## Worked problem: roughness-limited mobility in a 6H-SiC channel at high effective field

### Statement

An n-channel MOS transistor on 6H-SiC is described by the following model. The semiconductor fills the side $z>0$ of the interface, and $\mathbf r=(x,y)$ is the position in the interface plane. The elementary charge is $q>0$.

1. The electrons have a parabolic band with an isotropic in-plane mass $m$ and a mass $m_z$ normal to the interface. They occupy the lowest subband of $g_v$ equivalent valleys, each with two spin states.
2. The oxide is an infinite barrier that begins at the height $z=\zeta(\mathbf r)$. This height has zero mean and the Gaussian autocorrelation
$$
C(r)=\overline{\zeta(\mathbf r')\,\zeta(\mathbf r'+\mathbf r)}=\Delta^2 e^{-r^2/L^2},
$$
where the bar is the average over interfaces, $\Delta$ is the rms height and $L$ is the correlation length.
3. The potential energy $V(z)$ of an electron is the electrostatic energy for a flat interface, with an electron sheet density $n_s$ and a depletion charge $-qN_{\rm dep}$ per unit area. The depletion charge is taken to lie deeper than the electrons. There is no screening: $V(z)$ does not respond to $\zeta$.
4. Roughness is the sole scattering mechanism, and it conserves spin and valley. The perturbation is kept to first order in $\zeta$, its rate is given by the golden rule, and transport follows the Boltzmann equation to first order in the field along the channel.

The material and interface parameters below are assumed round values. All results therefore belong to the model and are not measured properties of 6H-SiC.

| Quantity | Value | Status |
|---|---|---|
| In-plane mass $m/m_e$ | 0.4 | assumed |
| Valley degeneracy $g_v$ | 6 | assumed |
| Relative permittivity $\varepsilon_s/\varepsilon_0$ | 10 | assumed |
| Rms height $\Delta$ | 0.2 nm | assumed |
| Correlation length $L$ | 0.5 nm | assumed |
| Temperature $T$ | 300 K | given |
| Electron sheet density $n_s$ | 10¹³ cm$^{-2}$ | given |
| Depletion sheet density $N_{\rm dep}$ | 3 × 10¹² cm$^{-2}$ | given |

**(a)** Show that the roughness acts on the subband as a potential $qF_{\rm eff}\,\zeta(\mathbf r)$, and find the effective field $F_{\rm eff}$.

**(b)** Derive the momentum relaxation time for an electron of in-plane wave number $k$, and the mobility $\mu_{\rm SR}$ in the long-wavelength limit $kL\ll1$.

**(c)** Evaluate the relaxation time, the mobility and the sheet resistance in this limit.

**(d)** Find how much the finite value of $kL$ changes the mobility. Repeat for a second interface with the assumed values $\Delta$ = 0.1 nm and $L$ = 1.0 nm.

**(e)** In the long-wavelength limit and at fixed $N_{\rm dep}$, find the electron density at which the sheet resistance is least.

### Solution

#### (a) The scattering potential and the effective field

The envelope function obeys the Schrödinger equation with

$$
H=-\frac{\hbar^2}{2m}\nabla_{\mathbf r}^2-\frac{\hbar^2}{2m_z}\frac{\partial^2}{\partial z^2}+V(z)
$$

and vanishes on the surface $z=\zeta(\mathbf r)$. The coordinate $u=z-\zeta(\mathbf r)$ moves this boundary to the plane $u=0$. The change of variables has unit Jacobian, so it preserves the normalization. It replaces $\partial_z$ by $\partial_u$, the gradient $\nabla_{\mathbf r}$ by $\nabla_{\mathbf r}-(\nabla\zeta)\,\partial_u$, and the potential by $V(u+\zeta)$. To first order in $\zeta$ the Hamiltonian is that of a flat interface plus

$$
H'=\zeta\,V'(u)+\frac{\hbar^2}{2m}\left[(\nabla^2\zeta)+2\,\nabla\zeta\cdot\nabla_{\mathbf r}\right]\partial_u . \tag{1}
$$

The unperturbed states in an area $A$ are $\psi(u)\,e^{i\mathbf k\cdot\mathbf r}/\sqrt A$, with kinetic energy $E=\hbar^2k^2/2m$ measured from the subband edge. The function $\psi$ is real and normalized, and it vanishes at $u=0$ and at infinity. Within the subband, the second term of Eq. (1) carries the factor

$$
\int_0^\infty\psi\,\psi'\,du=\tfrac12\left[\psi^2\right]_0^\infty=0 .
$$

The first term remains. Let $F(u)$ be the normal electric field, counted positive when it points into the semiconductor, so that $V'=qF$. Averaging over $\psi^2$ gives the in-plane potential

$$
U(\mathbf r)=qF_{\rm eff}\,\zeta(\mathbf r),\qquad F_{\rm eff}=\int_0^\infty\psi^2(u)\,F(u)\,du . \tag{2}
$$

The effective field is thus the normal field averaged over the electron distribution. Where the barrier protrudes into the semiconductor, $\zeta>0$, it pushes the electrons up the potential slope and raises their energy.

The field vanishes in the neutral bulk, so Gauss's law fixes $F(u)$ by the charge lying deeper than $u$:

$$
F(u)=\frac{q}{\varepsilon_s}\left[N_{\rm dep}+n_sP(u)\right],\qquad P(u)=\int_u^\infty\psi^2\,du' .
$$

Since $\psi^2=-P'$, with $P(0)=1$ and $P(\infty)=0$, the average of $P$ is $-\int_0^\infty PP'\,du=1/2$. Hence

$$
F_{\rm eff}=\frac{q}{\varepsilon_s}\left(N_{\rm dep}+\frac{n_s}{2}\right). \tag{3}
$$

The shape of $\psi$ has dropped out, and with it the mass $m_z$.

With $\varepsilon_s$ = 8.854 × 10⁻¹¹ F/m and $N_{\rm dep}+n_s/2$ = 8.00 × 10¹⁶ m$^{-2}$, Eq. (3) gives

$F_{\rm eff}$ = (1.602 × 10⁻¹⁹ C)(8.00 × 10¹⁶ m$^{-2}$)/(8.854 × 10⁻¹¹ F/m) = 1.45 × 10⁸ V/m,

or 1.45 MV/cm. The rms value of the scattering potential is $U_{\rm rms}=qF_{\rm eff}\Delta$ = 29.0 meV.

#### (b) Relaxation time and mobility

**Transition rate.** The matrix element of $U$ between $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf K$ is $qF_{\rm eff}\,\zeta_{\mathbf K}$, where $\zeta_{\mathbf K}=A^{-1}\int\zeta\,e^{-i\mathbf K\cdot\mathbf r}\,d^2r$. For $A\gg L^2$ its mean square follows from $\overline{|\zeta_{\mathbf K}|^2}=S(K)/A$, with the power spectrum

$$
S(K)=\int C(r)\,e^{-i\mathbf K\cdot\mathbf r}\,d^2r=\pi\Delta^2L^2\,e^{-K^2L^2/4}. \tag{4}
$$

The integral is the product of two one-dimensional Gaussian integrals, each of which supplies a factor $\sqrt\pi\,L$. The golden rule gives

$$
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{q^2F_{\rm eff}^2\,S(K)}{A}\,\delta(E'-E).
$$

The scattering is elastic, so a deflection by the angle $\theta$ transfers the wave number $K=2k\sin(\theta/2)$.

**Relaxation time.** Because $W$ is symmetric in $\mathbf k$ and $\mathbf k'$, the Pauli factors cancel in the collision term. Write the distribution as $f_0+g$, with $f_0$ the Fermi function. The collision term is then $\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,[g(\mathbf k')-g(\mathbf k)]$.

A weak field along $x$ produces $g\propto\cos\varphi$, where $\varphi$ is the angle between $\mathbf k$ and the $x$ axis. In $\cos(\varphi+\theta)=\cos\varphi\cos\theta-\sin\varphi\sin\theta$ the last term sums to zero, since $W$ is even in $\theta$. The collision term therefore equals $-g/\tau$, with

$$
\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(1-\cos\theta).
$$

Spin and valley are conserved, so the sum over final states contains no degeneracy factor. It becomes $A(2\pi)^{-2}(m/\hbar^2)\int dE'\,d\theta$, and the delta function removes the energy integral:

$$
\frac1\tau=\frac{m\,q^2F_{\rm eff}^2}{2\pi\hbar^3}\int_0^{2\pi}(1-\cos\theta)\,S\!\left(2k\sin\frac\theta2\right)d\theta .
$$

Insert Eq. (4) and set $a=k^2L^2$, so that $K^2L^2/4=\tfrac a2(1-\cos\theta)$. The result is

$$
\frac1\tau=\frac{G(a)}{\tau_0},\qquad \frac1{\tau_0}=\frac{\pi m\,q^2F_{\rm eff}^2\,\Delta^2L^2}{\hbar^3}, \tag{5}
$$

with the angular factor

$$
G(a)=\frac1{2\pi}\int_0^{2\pi}(1-\cos\theta)\,e^{-\frac a2(1-\cos\theta)}\,d\theta
=e^{-a/2}\left[I_0\!\left(\frac a2\right)-I_1\!\left(\frac a2\right)\right]. \tag{6}
$$

The last form uses the integral representation $I_n(x)=(2\pi)^{-1}\int_0^{2\pi}e^{x\cos\theta}\cos n\theta\,d\theta$ of the modified Bessel functions.

**Mobility.** In a field $\mathcal E$ along $x$ the linearized Boltzmann equation gives $g=q\mathcal E v_x\tau\,\partial f_0/\partial E$. The current density is $-q$ times the sum of $v_xg$ over all states per unit area. The angular average of $v_x^2$ is $E/m$, and the density of states is $D=g_vm/\pi\hbar^2$. The sheet conductance is thus

$$
\sigma=\frac{q^2D}{m}\int_0^\infty E\,\tau\left(-\frac{\partial f_0}{\partial E}\right)dE .
$$

An integration by parts gives $n_s=D\int_0^\infty f_0\,dE=D\int_0^\infty E\,(-\partial f_0/\partial E)\,dE$. The mobility $\mu=\sigma/qn_s$ is therefore

$$
\mu=\frac qm\langle\tau\rangle,\qquad
\langle X\rangle=\frac{\int_0^\infty X\,E\,(-\partial f_0/\partial E)\,dE}{\int_0^\infty E\,(-\partial f_0/\partial E)\,dE}. \tag{7}
$$

**Long-wavelength limit.** For $kL\ll1$ the exponential in Eq. (6) tends to one, and $G\to1$. The relaxation time is then $\tau_0$ at every energy that contributes to Eq. (7), so

$$
\boxed{\;\mu_{\rm SR}=\frac{q\tau_0}{m}=\frac{\hbar^3}{\pi\,q\,m^2\Delta^2L^2F_{\rm eff}^2}\;} \tag{8}
$$

This result holds under premises 1 to 4 when $kL\ll1$ for the electrons that carry the current. One factor of $m$ comes from the density of final states and the other from the inertia in $q\tau/m$. At given $F_{\rm eff}$, neither the temperature nor the valley degeneracy appears. The coefficient is tied to the definition of $L$: if the autocorrelation is written as $\Delta^2e^{-r^2/2\ell^2}$, then $L^2$ must be replaced by $2\ell^2$.

#### (c) Numerical values

In SI units the factors of Eq. (8) are:

| Factor | Value |
|---|---|
| $\hbar^3$ | 1.173 × 10⁻¹⁰² J$^3$ s$^3$ |
| $\pi q$ | 5.033 × 10⁻¹⁹ C |
| $m^2$ | 1.328 × 10⁻⁶¹ kg$^2$ |
| $\Delta^2L^2$ | 1.000 × 10⁻³⁸ m$^4$ |
| $F_{\rm eff}^2$ | 2.096 × 10¹⁶ V$^2$ m$^{-2}$ |

The last four multiply to 1.400 × 10⁻¹⁰¹ C kg$^2$ V$^2$ m$^2$. With $\mathrm J=\mathrm{C\,V}=\mathrm{kg\,m^2\,s^{-2}}$, the unit of the quotient is

$$
\frac{\mathrm{J^3\,s^3}}{\mathrm{C\,kg^2\,V^2\,m^2}}=\frac{\mathrm{J^2\,s^3}}{\mathrm{V\,kg^2\,m^2}}=\frac{\mathrm{m^2}}{\mathrm{V\,s}} .
$$

The mobility is

$\mu_{\rm SR}$ = 0.0837 m$^2$/(V s) = **837 cm$^2$/(V s)**.

The relaxation time is $\tau_0=m\mu_{\rm SR}/q$ = 190 fs, and the sheet resistance is $R_\square=1/(qn_s\mu_{\rm SR})$ = 745 Ω per square.

Equation (5) can also be written in terms of energies, as $\hbar/\tau_0=\pi U_{\rm rms}^2/E_L$ with $E_L=\hbar^2/mL^2$ = 762 meV. This gives $\hbar/\tau_0$ = 3.46 meV. The collision broadening is thus less than a fifth of the thermal energy $k_BT$ = 25.9 meV.

#### (d) The effect of finite $kL$

Equations (5) and (7) give the mobility at any correlation length as

$$
\frac{\mu}{\mu_{\rm SR}}=\left\langle\frac1{G(k^2L^2)}\right\rangle . \tag{9}
$$

The exponential in Eq. (6) lies between zero and one, so $0<G\le1$. Within the model, Eq. (8) is therefore a lower bound on the mobility. The angular mean of $(1-\cos\theta)^2$ is $3/2$, and expanding the exponential gives $G=1-\tfrac34a+O(a^2)$. To first order in $a$,

$$
\frac{\mu}{\mu_{\rm SR}}\simeq1+\frac34\langle k^2\rangle L^2 . \tag{10}
$$

To evaluate the average, let $\eta=E_F/k_BT$, with the Fermi level measured from the subband edge, and define

$$
\mathcal F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .
$$

The density is $n_s=Dk_BT\,\mathcal F_0(\eta)$, where $\mathcal F_0=\ln(1+e^\eta)$. Here $Dk_BT$ = 2.59 × 10¹³ cm$^{-2}$, so $\mathcal F_0$ = 0.386 and $\eta$ = −0.753. Integrating the numerator of Eq. (7) by parts with $X=k^2$ gives

$$
\langle k^2\rangle=2k_T^2\,\frac{\mathcal F_1(\eta)}{\mathcal F_0(\eta)},\qquad k_T=\frac{\sqrt{2mk_BT}}{\hbar}.
$$

With $k_T$ = 0.521 nm$^{-1}$ and $\mathcal F_1$ = 0.425, this is $\langle k^2\rangle$ = 0.597 nm$^{-2}$. The table compares Eq. (10) with a numerical integration of Eq. (9).

| Quantity | First interface | Second interface |
|---|---|---|
| $\Delta$ (nm) | 0.2 | 0.1 |
| $L$ (nm) | 0.5 | 1.0 |
| $\langle k^2\rangle L^2$ | 0.149 | 0.597 |
| $\mu_{\rm SR}$ from Eq. (8), cm$^2$/(V s) | 837 | 837 |
| $\mu/\mu_{\rm SR}$ from Eq. (10) | 1.11 | 1.45 |
| $\mu/\mu_{\rm SR}$ from Eq. (9) | 1.12 | 1.60 |
| $\mu$ from Eq. (9), cm$^2$/(V s) | 938 | 1340 |

For the first interface the long-wavelength value lies 11% below the result of Eq. (9), and for the second it lies 38% below. The two interfaces have the same product $\Delta L$, hence the same $S(0)$ and the same $\mu_{\rm SR}$. A mobility in the long-wavelength limit thus determines this product but cannot separate its factors. At finite $kL$ the second interface has the higher mobility, because its spectrum in Eq. (4) falls faster with $K$.

#### (e) The least sheet resistance

Inserting Eq. (3) into Eq. (8) gives

$$
R_\square=\frac{1}{qn_s\mu_{\rm SR}}=\frac{\pi q^2m^2\Delta^2L^2}{\hbar^3\varepsilon_s^2}\,\frac{(N_{\rm dep}+n_s/2)^2}{n_s}.
$$

Added electrons carry current, but they also raise the field that presses the layer against the interface. At fixed $N_{\rm dep}$ the two effects combine to

$$
\frac{d\ln R_\square}{d\ln n_s}=\frac{n_s/2-N_{\rm dep}}{n_s/2+N_{\rm dep}} .
$$

This derivative changes from negative to positive at $n_s=2N_{\rm dep}$, where the resistance has its minimum,

$$
R_{\square,\min}=\frac{2\pi q^2m^2\Delta^2L^2N_{\rm dep}}{\hbar^3\varepsilon_s^2}. \tag{11}
$$

For the given data the minimum lies at $n_s$ = 6.00 × 10¹² cm$^{-2}$. There $F_{\rm eff}$ = 1.09 MV/cm and $\mu_{\rm SR}$ = 1490 cm$^2$/(V s), and Eq. (11) gives $R_{\square,\min}$ = 699 Ω per square.

The operating point of part (c) lies beyond this minimum, with $d\ln R_\square/d\ln n_s$ = 0.25. At that point $\mu_{\rm SR}$ falls faster than $1/n_s$, and a further increase of the electron density raises the roughness-limited resistance of the model channel.

A broad minimum appears in all three curves of $R_\square$ against $n_s$, drawn for $N_{\rm dep}$ = 3 × 10¹² cm$^{-2}$ and $T$ = 300 K. The long-wavelength curve is common to both interfaces and is least at $n_s=2N_{\rm dep}$. With the mobility of Eq. (9) the minimum stays near this density, but the resistance is lower throughout, slightly for the first interface ($L$ = 0.5 nm) and markedly for the second ($L$ = 1.0 nm).

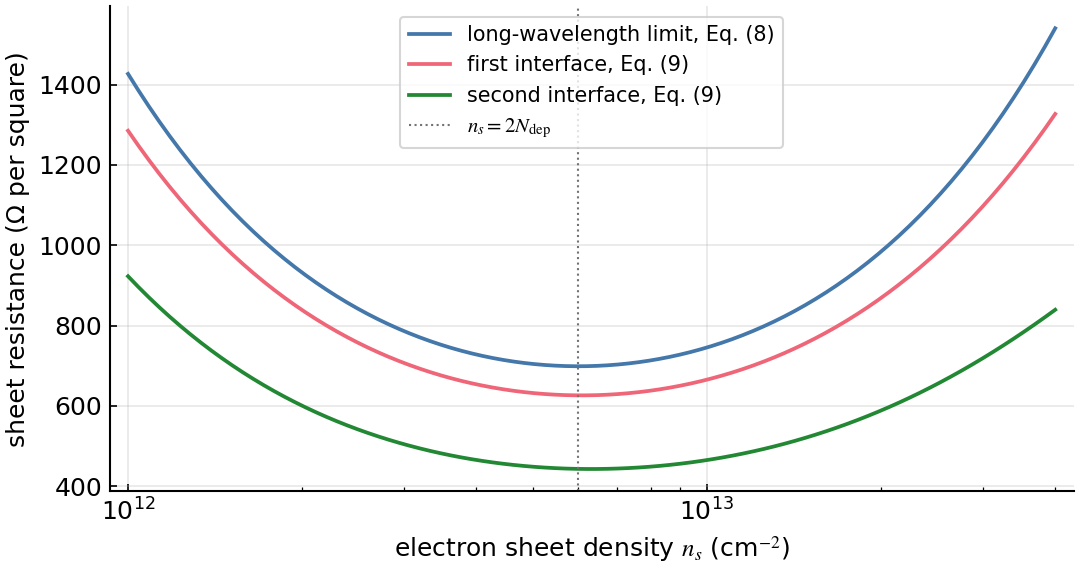

